# Hydrogen-like wavefunctions in momentum space

## Premises and conventions

One nonrelativistic electron of mass $m_e$ moves in the Coulomb field of a fixed point nucleus of charge $Ze_0$, where $e_0$ is the elementary charge. No spin-dependent force acts. With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_e e_0^2)$, put $a=a_0/Z$. The bound states have $n=1,2,\dots$, $0\le l\le n-1$ and $|m|\le l$, and we write

$$\kappa=\frac{1}{na},\qquad E_n=-\frac{\hbar^2\kappa^2}{2m_e},\qquad \nu=n-l-1 .$$

The normalized position wavefunctions are taken as known: $\psi_{nlm}=R_{nl}(r)\,Y_{lm}(\hat{\mathbf r})$, with orthonormal spherical harmonics and

$$R_{nl}=N_{nl}\,(2\kappa r)^l e^{-\kappa r}L_\nu^{2l+1}(2\kappa r),\qquad N_{nl}=2\kappa^{3/2}\sqrt{\frac{\nu!}{n\,(n+l)!}} . \tag{1}$$

The Laguerre and Gegenbauer polynomials are defined, for $|t|<1$ and $-1\le x\le 1$, by

$$\sum_{\nu=0}^\infty L_\nu^{\alpha}(y)\,t^\nu=\frac{e^{-yt/(1-t)}}{(1-t)^{\alpha+1}}, \tag{2}$$

$$\sum_{\nu=0}^\infty C_\nu^{\lambda}(x)\,t^\nu=D^{-\lambda},\qquad D=1-2xt+t^2 . \tag{3}$$

Momentum is expressed through the wave vector, $\mathbf p=\hbar\mathbf k$, and the momentum wavefunction is

$$\phi_{nlm}(\mathbf k)=(2\pi)^{-3/2}\int e^{-i\mathbf k\cdot\mathbf r}\,\psi_{nlm}(\mathbf r)\,d^3r . \tag{4}$$

Then $|\phi|^2d^3k$ is the probability of a wave vector in $d^3k$. The function normalized with respect to $d^3p$ is $\hbar^{-3/2}\phi(\mathbf p/\hbar)$.

## Problem 1. Remove the angles

Reduce (4) to one radial integral.

**Solution.** Insert the expansion of a plane wave in spherical Bessel functions $j_l$,

$$e^{-i\mathbf k\cdot\mathbf r}=4\pi\sum_{l',m'}(-i)^{l'}j_{l'}(kr)\,Y_{l'm'}(\hat{\mathbf k})\,Y^*_{l'm'}(\hat{\mathbf r}).$$

> **Predict.** How many terms survive the integration over the directions of $\mathbf r$?

One survives: orthonormality selects $l'=l$ and $m'=m$. Since $4\pi/(2\pi)^{3/2}=\sqrt{2/\pi}$,

$$\phi_{nlm}=(-i)^lF_{nl}(k)\,Y_{lm}(\hat{\mathbf k}),\qquad F_{nl}=\sqrt{\frac2\pi}\int_0^\infty r^2j_l(kr)\,R_{nl}(r)\,dr . \tag{5}$$

The state has the same angular dependence in both spaces, and its radial momentum function $F_{nl}$ is real.

## Problem 2. Two basic integrals

For $s>0$, evaluate

$$I_l=\int_0^\infty r^{l+1}e^{-sr}j_l(kr)\,dr,\qquad J_l=\int_0^\infty r^{l+2}e^{-sr}j_l(kr)\,dr .$$

**Solution.** For $l=0$ we have $j_0(kr)=\sin(kr)/(kr)$, so

$$I_0=\frac1k\,\mathrm{Im}\,\frac{1}{s-ik}=\frac{1}{s^2+k^2}. \tag{6}$$

Rayleigh's formula for $j_l$, written with derivatives in $k$, is

$$j_l(kr)=\left(\frac kr\right)^l\left(-\frac1k\frac{\partial}{\partial k}\right)^l j_0(kr).$$

Its factor $r^{-l}$ cancels the extra powers of $r$ in $I_l$. The decay of $e^{-sr}$ allows the derivatives to be taken outside the integral, so $I_l=k^l(-k^{-1}\partial_k)^lI_0$.

> **Predict.** What does one application of $-k^{-1}\partial_k$ do to $(s^2+k^2)^{-b}$?

It gives $2b\,(s^2+k^2)^{-b-1}$. Starting from $b=1$, the $l$ applications collect the factor $2^l\,l!$. One more power of $r$ follows from $J_l=-\partial I_l/\partial s$:

$$I_l=\frac{2^l\,l!\,k^l}{(s^2+k^2)^{l+1}},\qquad J_l(s,k)=\frac{2^{l+1}(l+1)!\,k^l\,s}{(s^2+k^2)^{l+2}} . \tag{7}$$

## Problem 3. The ground state

Find $F_{10}$ and the momentum density $|\phi_{100}|^2$.

**Solution.** Equation (1) gives $R_{10}=2a^{-3/2}e^{-r/a}$, so the integral in (5) is $2a^{-3/2}J_0(1/a,k)$.

> **Predict.** If $Z$ is doubled, the state shrinks to half its size. What happens to the width of its momentum distribution?

With $J_0=2s/(s^2+k^2)^2$ and $|Y_{00}|^2=1/(4\pi)$,

$$F_{10}=4\sqrt{\frac2\pi}\,\frac{a^{3/2}}{(1+k^2a^2)^2},\qquad |\phi_{100}|^2=\frac{8a^3}{\pi^2(1+k^2a^2)^4} . \tag{8}$$

The shape depends on the product $ka$. Doubling $Z$ halves $a$ and therefore doubles the width in $k$.

## Problem 4. All Laguerre polynomials at once

Hold $l$ and $\kappa$ fixed, treating $\kappa$ for now as independent of $\nu$, and define

$$U_\nu=\int_0^\infty r^2j_l(kr)\,(2\kappa r)^le^{-\kappa r}L_\nu^{2l+1}(2\kappa r)\,dr .$$

Find the generating function $G(t)=\sum_\nu U_\nu t^\nu$.

**Solution.** Replace the polynomial in the integrand by the right side of (2), with $y=2\kappa r$ and $\alpha=2l+1$. The two exponentials combine into $e^{-sr}$, where

$$s=\kappa+\frac{2\kappa t}{1-t}=\kappa\,\frac{1+t}{1-t}.$$

For $-1<t<1$ this is positive. We may therefore differentiate under the integral at $t=0$, and the Taylor coefficients of the new integral are the $U_\nu$. Hence

$$G(t)=\frac{(2\kappa)^l}{(1-t)^{2l+2}}\,J_l(s,k).$$

Put $q=k/\kappa$. The denominator of $J_l$ contains

$$s^2+k^2=\kappa^2\,\frac{(1+q^2)(1+t^2)-2t\,(q^2-1)}{(1-t)^2}.$$

> **Predict.** Which choice of $x$ makes this numerator a multiple of $D$ in (3)?

Taking out the factor $1+q^2$ shows that

$$x=\frac{q^2-1}{q^2+1},\qquad s^2+k^2=\frac{\kappa^2(1+q^2)\,D}{(1-t)^2}. \tag{9}$$

Now count the powers of $1-t$. The prefactor supplies $-(2l+2)$, the factor $s$ supplies $-1$, and the denominator supplies $2l+4$. One power remains, and it joins the $1+t$ from $s$ to make $1-t^2$. The powers of $\kappa$ add up to $l+l+1-(2l+4)=-3$. Thus

$$G(t)=\frac{2^{2l+1}(l+1)!}{\kappa^3}\,\frac{q^l}{(1+q^2)^{l+2}}\;\frac{1-t^2}{D^{\,l+2}} . \tag{10}$$

## Problem 5. The general wavefunction

Extract $U_\nu$ from (10) and assemble $\phi_{nlm}$.

**Solution.** The last factor of (10) differs from the generating function (3) by its numerator. To produce that numerator, use $\partial D/\partial t=2(t-x)$:

$$\left(1+\frac t\lambda\frac{\partial}{\partial t}\right)D^{-\lambda}=\frac{D-2t(t-x)}{D^{\lambda+1}}=\frac{1-t^2}{D^{\lambda+1}} .$$

> **Predict.** What does the same operator do to a term $t^\nu$, and which quantum number appears when $\lambda=l+1$?

It multiplies $t^\nu$ by $(\nu+\lambda)/\lambda$. For $\lambda=l+1$ this is $n/(l+1)$, so the principal quantum number appears. Comparing coefficients gives

$$U_\nu=\frac{2^{2l+1}\,l!\;n}{\kappa^3}\,\frac{q^l}{(1+q^2)^{l+2}}\,C_\nu^{l+1}(x). \tag{11}$$

This holds for every positive $\kappa$, so we may now set $\kappa=1/(na)$. By (1) and (5), $F_{nl}=\sqrt{2/\pi}\,N_{nl}U_\nu$. The factors of $n$ and $\kappa$ combine to $n^{1/2}\kappa^{-3/2}=n^2a^{3/2}$. The result is the **Podolsky–Pauling wavefunction** $\phi_{nlm}=(-i)^lF_{nl}\,Y_{lm}$, with

$$\boxed{F_{nl}=\sqrt{\frac2\pi\,\frac{(n-l-1)!}{(n+l)!}}\;n^2\,2^{2l+2}\,l!\;a^{3/2}\,\frac{q^l}{(q^2+1)^{l+2}}\;C_{n-l-1}^{l+1}\!\left(\frac{q^2-1}{q^2+1}\right)} \tag{12}$$

and $q=nka=npa/\hbar$. The overall phase is fixed by conventions (1) and (4).

Equation (3) gives $C_0^\lambda=1$ and $C_1^\lambda=2\lambda x$. For $n=1$, (12) therefore reproduces (8). For $n=2$, with $q=2ka$, it gives

$$F_{20}=\frac{32\,a^{3/2}}{\sqrt\pi}\,\frac{q^2-1}{(q^2+1)^3},\qquad F_{21}=\frac{64\,a^{3/2}}{\sqrt{3\pi}}\,\frac{q}{(q^2+1)^3}.$$

## Problem 6. Norm and kinetic energy

Show that $\int_0^\infty F_{nl}^2k^2dk=1$ and find $\langle k^2\rangle$. Use the Gegenbauer normalization integral, which for our indices reads

$$h=\int_{-1}^1(1-x^2)^{l+1/2}\left[C_\nu^{l+1}(x)\right]^2dx=\frac{\pi\,(n+l)!}{2^{2l+1}\,n\,\nu!\,(l!)^2}.$$

**Solution.** As $q$ runs from $0$ to $\infty$, $x$ rises monotonically from $-1$ to $1$. From (9),

$$1-x=\frac{2}{1+q^2},\qquad \sqrt{1-x^2}=\frac{2q}{1+q^2},\qquad dx=\frac{4q\,dq}{(1+q^2)^2},$$

so that

$$\frac{q^{2l+2}\,dq}{(1+q^2)^{2l+4}}=2^{-2l-4}(1-x)(1-x^2)^{l+1/2}\,dx .$$

Also $k^2dk=\kappa^3q^2dq$, and $\kappa^3$ times the square of the constant factor in (12) equals $2^{2l+4}/h$. Therefore

$$F_{nl}^2\,k^2dk=(1-x)\,w(x)\,dx,\qquad w=\frac{(1-x^2)^{l+1/2}\left[C_\nu^{l+1}(x)\right]^2}{h},$$

where $w$ integrates to 1.

> **Predict.** What does the term $-x\,w(x)$ contribute?

It contributes zero. Reversing the signs of both $x$ and $t$ leaves (3) unchanged, so $C_\nu^\lambda(-x)=(-1)^\nu C_\nu^\lambda(x)$ and $w$ is even. The norm is thus 1.

For the second moment use $k^2=\kappa^2(1+x)/(1-x)$:

$$\langle k^2\rangle=\kappa^2\int_{-1}^1(1+x)\,w\,dx=\frac{1}{n^2a^2}.$$

The mean kinetic energy is $\hbar^2\kappa^2/(2m_e)=-E_n$ for every $l$, as the virial theorem requires for a Coulomb potential. The variable $q$ is the momentum in units of its root-mean-square value.

## Problem 7. Nodes and tails

Count the nodes of $F_{nl}$ at positive $k$, and find its behaviour at small and large $k$.

**Solution.** An orthogonal polynomial of degree $\nu$ has $\nu$ simple zeros inside its interval of orthogonality. Since $x(k)$ is monotonic, $F_{nl}$ has $n-l-1$ nodes, as many as $R_{nl}$. The node of the 2s state lies at $q=1$, that is, at $k=1/(2a)$.

At $x=1$ the generating function (3) with $\lambda=l+1$ becomes $(1-t)^{-2l-2}$, which is also (2) with $y=0$ and $\alpha=2l+1$. Hence

$$C_\nu^{l+1}(1)=L_\nu^{2l+1}(0)=\binom{n+l}{\nu}.$$

By parity the polynomial is nonzero at $x=-1$ too. As $k\to0$, $F_{nl}$ is therefore proportional to $k^l$: the density at zero momentum is nonzero for s states and vanishes for $l\ge1$.

> **Predict.** Does the power with which $F_{nl}$ falls at large $k$ depend on $n$?

It does not. The polynomial tends to a nonzero constant, and $q^l/(1+q^2)^{l+2}$ falls as $q^{-l-4}$. To find the coefficient, write $R_{nl}\simeq c_{nl}r^l$ near the nucleus, where $c_{nl}=N_{nl}(2\kappa)^lL_\nu^{2l+1}(0)$. Then (11) and $n\kappa=1/a$ give

$$F_{nl}\simeq\sqrt{\frac2\pi}\;\frac{2^{l+1}\,l!\;c_{nl}}{a\,k^{l+4}}\qquad(k\to\infty).$$

For given $Z$ and $l$, the amplitude of the high-momentum tail is set by $c_{nl}$, the coefficient of $r^l$ near the nucleus. For s states this coefficient is $R_{n0}(0)$, and the density $|\phi|^2$ falls as $k^{-8}$.

The wave number $k$, in units of $1/a$, runs along the horizontal axis of the figure, which shows $|F_{nl}|$ from (12) for the 1s, 2s, 2p and 4d states on logarithmic scales. Each curve starts with slope $l$ and ends with slope $-(l+4)$, so the two s states are flat at small $k$ and have parallel tails. The sharp dips mark the single nodes of 2s at $ka=1/2$ and of 4d at $ka=1/4$, while 1s and 2p, with $n-l-1=0$, have none.

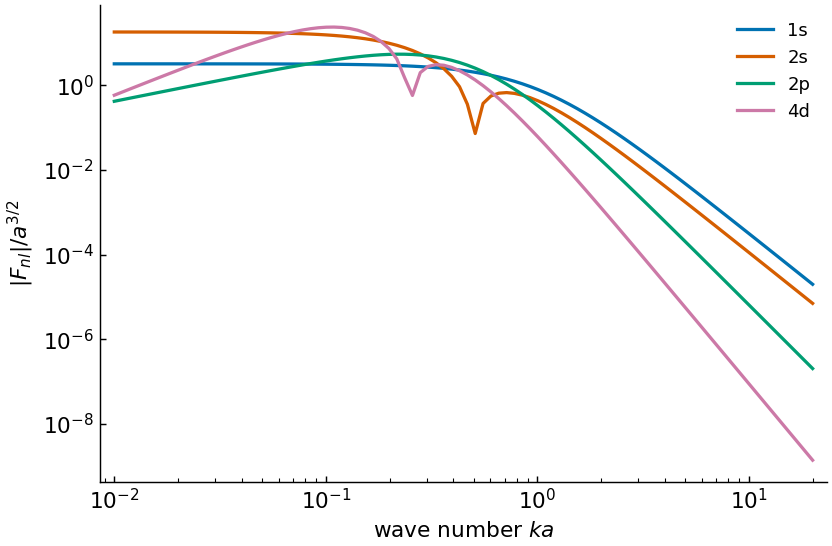

## Problem 8. What a knock-out collision measures

In electron momentum spectroscopy, a beam electron of wave vector $\mathbf k_0$ ejects the bound electron. The two outgoing electrons, with wave vectors $\mathbf k_A$ and $\mathbf k_B$, are counted in coincidence. Adopt this model:

- The incoming and outgoing electrons are nonrelativistic plane waves, and the beam is unpolarized.
- The transition amplitude is the first-order matrix element of the electron–electron repulsion between these states.
- The nucleus stays fixed.

Show that the coincidence rate contains $|\phi|^2$ as a factor.

**Solution.** Apart from the constant normalization of the plane waves, the amplitude is

$$M=\iint e^{-i\mathbf k_A\cdot\mathbf r_1-i\mathbf k_B\cdot\mathbf r_2}\,\frac{e_0^2}{4\pi\varepsilon_0|\mathbf r_1-\mathbf r_2|}\,e^{i\mathbf k_0\cdot\mathbf r_1}\,\psi(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

Substitute $\mathbf r_1=\mathbf r_2+\mathbf u$ and define the transferred wave vector $\mathbf K=\mathbf k_0-\mathbf k_A$. The double integral factorizes.

> **Predict.** At which wave vector does the integral over $\mathbf r_2$ sample $\phi$?

The phases containing $\mathbf r_2$ combine to $e^{-i\mathbf k\cdot\mathbf r_2}$, with

$$\mathbf k=\mathbf k_A+\mathbf k_B-\mathbf k_0 . \tag{13}$$

Thus $\hbar\mathbf k$ is the momentum that the bound electron must bring for the two electrons to conserve momentum.

Define the integral over $\mathbf u$ with a convergence factor $e^{-su}$. Its angular part gives $4\pi j_0(Ku)$, and what remains is $e_0^2/\varepsilon_0$ times the integral (6), with $K$ in place of $k$. Letting $s\to0$,

$$M=\frac{e_0^2}{\varepsilon_0K^2}\,(2\pi)^{3/2}\,\phi(\mathbf k).$$

The exchange amplitude $M'$ has $A$ and $B$ interchanged. It contains $K'=|\mathbf k_0-\mathbf k_B|$ in place of $K$, and the same $\mathbf k$. A singlet pair scatters with amplitude $M+M'$ and a triplet pair with $M-M'$, so the spin average is

$$\tfrac14|M+M'|^2+\tfrac34|M-M'|^2 .$$

By Fermi's golden rule, the rate per unit energy and per unit solid angle of each detector is this average times a factor fixed by the electron energies and the beam flux. Both terms are proportional to $|\phi(\mathbf k)|^2$, and so is the rate.

## Problem 9. An angular scan of hydrogen 1s

A beam of kinetic energy $T_0$ = 1200 eV travels along $z$ and strikes hydrogen atoms in the 1s state, so that $a=a_0$. Both detectors accept the same energy and stand at the same polar angle $\theta$ = 45°. Their azimuths are $0$ and $\pi+\beta$. In the model of Problem 8, find the rate $S(\beta)$ relative to its value at $\beta=0$, and the angle at which it falls to one half.

**Solution.** The binding energy is $|E_1|$ = 13.6 eV. By energy conservation each outgoing electron carries $(T_0-|E_1|)/2$ = 593.2 eV. Call their common wave number $k_f$. The relation $T=\hbar^2k^2/(2m_e)$ for a free electron gives $k_0a_0$ = 9.391 and $k_fa_0$ = 6.603.

> **Predict.** Does the collision factor of Problem 8 change as $\beta$ is scanned?

It stays constant, because

$$K^2=K'^2=k_0^2+k_f^2-2k_0k_f\cos\theta$$

does not contain $\beta$. Moreover $M'=M$, so the spin average is $|M|^2$, and the scan traces the momentum density.

The components of (13) along and across the beam are

$$k_\parallel=2k_f\cos\theta-k_0,\qquad k_\perp=2k_f\sin\theta\,\left|\sin\frac\beta2\right|,$$

with $k^2=k_\parallel^2+k_\perp^2$. At the given angle $2\cos\theta=\sqrt2$, so $k_\parallel=k_0\left(\sqrt{1-|E_1|/T_0}-1\right)$. The binding energy makes this negative, $k_\parallel a_0$ = −0.0534, and the scan misses $k=0$ by that amount. From (8),

$$S(\beta)=\left[\frac{1+k_\parallel^2a_0^2}{1+k^2a_0^2}\right]^4 . \tag{14}$$

| $\beta$ (degrees) | $ka_0$ | $S$ |
|---|---|---|
| 0 | 0.0534 | 1 |
| 3 | 0.250 | 0.793 |
| 6 | 0.492 | 0.425 |
| 10 | 0.816 | 0.132 |
| 15 | 1.22 | 0.0264 |
| 20 | 1.62 | 0.00581 |

Setting $S=1/2$ requires $1+k^2a_0^2=2^{1/4}(1+k_\parallel^2a_0^2)$, or

$$\sin\frac{\beta_{1/2}}{2}=\frac{\sqrt{(2^{1/4}-1)(1+k_\parallel^2a_0^2)}}{2k_fa_0\sin\theta}.$$

The model's rate falls to one half at $\beta_{1/2}$ = 5.35°, where $ka_0$ = 0.439.

## Problem 10. Reading the scan

Show how the scan determines the size of the atom. Then find the most probable magnitude of the momentum, and the probability that $k$ lies below the half-height value and below the last value in the table.

**Solution.** By (14), a plot of $S^{-1/4}$ against $k^2$ is a straight line. Its slope divided by its intercept is $a_0^2$, which gives the decay length of $\psi_{100}$ without an absolute calibration of the rate.

> **Predict.** The rate is largest at the smallest $k$. Is the most probable magnitude of the momentum zero?

It is not, because the probability of a magnitude includes the volume $4\pi k^2dk$ of a spherical shell. With $q=ka_0$, (8) gives

$$dP=F_{10}^2\,k^2dk=\frac{32}{\pi}\,\frac{q^2\,dq}{(1+q^2)^4}.$$

The derivative of $q^2/(1+q^2)^4$ vanishes where $1+q^2=4q^2$. The most probable magnitude is therefore $p=\hbar/(\sqrt3\,a_0)$, or $ka_0$ = 0.577, which lies beyond the half-height point of the scan.

To accumulate the probability, substitute $q=\tan\chi$:

$$dP=\frac{32}{\pi}\sin^2\chi\cos^4\chi\,d\chi=\frac{2+\cos2\chi-2\cos4\chi-\cos6\chi}{\pi}\,d\chi .$$

The probability of a wave number below $k$ is then

$$P=\frac1\pi\left(2\chi+\frac12\sin2\chi-\frac12\sin4\chi-\frac16\sin6\chi\right),\qquad \chi=\arctan(ka_0),$$

which tends to 1 as $\chi\to\pi/2$. At the half-height point $P$ = 18.9 %, so the momenta inside the half-height of the coincidence peak carry less than a fifth of the 1s probability. At $\beta$ = 20° the rate has dropped to 0.581 % of its peak, and the momenta up to the value sampled there carry 92.7 % of the probability.